# Electron level in the InGaAs well: when the short formula will do

Hi Noor,

For your In₀.₇₁Ga₀.₂₉As wells in InP, use the infinite-well formula with 5.36 nm added to the width:

$$E \approx \frac{10490\ \text{meV nm}^2}{(L_w + 5.36\ \text{nm})^2}$$

**From about 6 nm upwards, it stays within 5 % of the finite-well level.** Below that, solve the full equation.

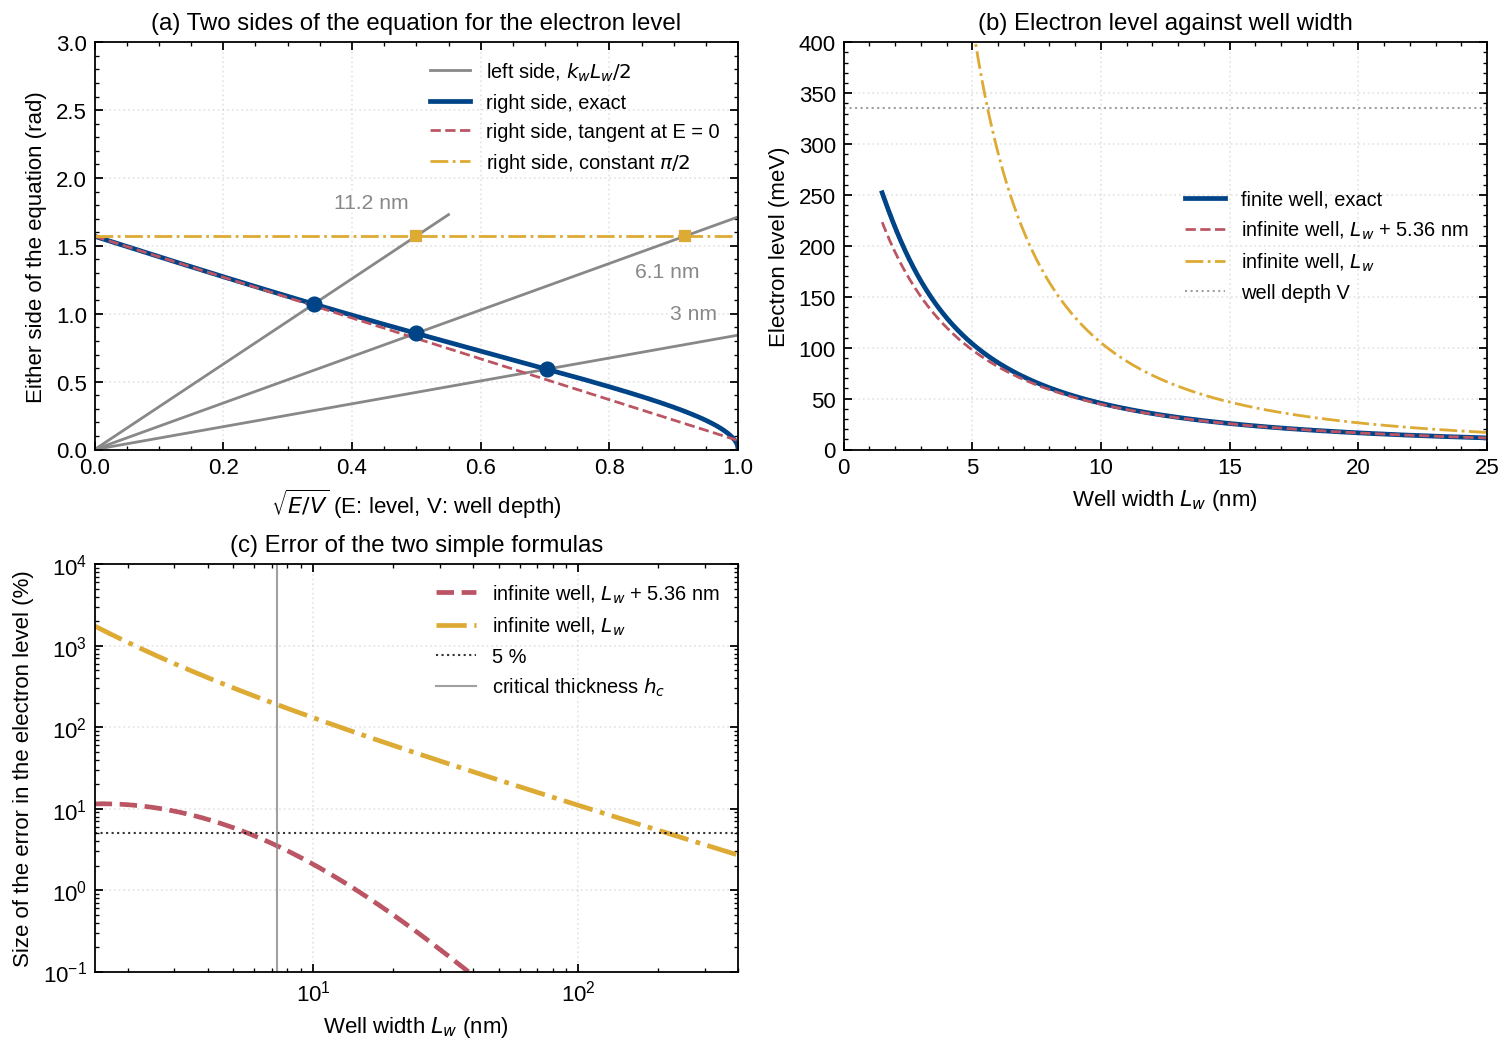

Panel (a) shows why this works. A level sits where a grey line meets the blue curve. Wide wells have steep grey lines, which meet the blue curve where it still runs along its dashed tangent. Replacing the curve by that tangent gives exactly an infinite well, widened by 2.68 nm on each side to allow for the wave's leakage into the barriers.

Try it at 6.1 nm. The formula gives 10490/11.46² ≈ 80 meV. Now read $\sqrt{E/V}$ at the blue dot on the 6.1 nm line, square it and multiply by the well depth, $V$ = 336 meV. Your result should be about 4 meV higher, because the blue curve has begun to lift off the tangent.

Don't leave out the 5.36 nm. In panel (c), follow the yellow curve down to the dotted 5 % line and read the width there. Then compare it with the grey vertical line at 7.3 nm, beyond which a single layer with this strain is metastable at best. A capped well tolerates about twice that thickness, still far short of what the uncorrected formula needs.

The 5 % measures only the shortcut against the full finite-well equation. The calculated band offsets may themselves be off by 0.1 eV or more, and a different depth or different masses would change the 5.36 nm.

Best,
Tomasz

Timing: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
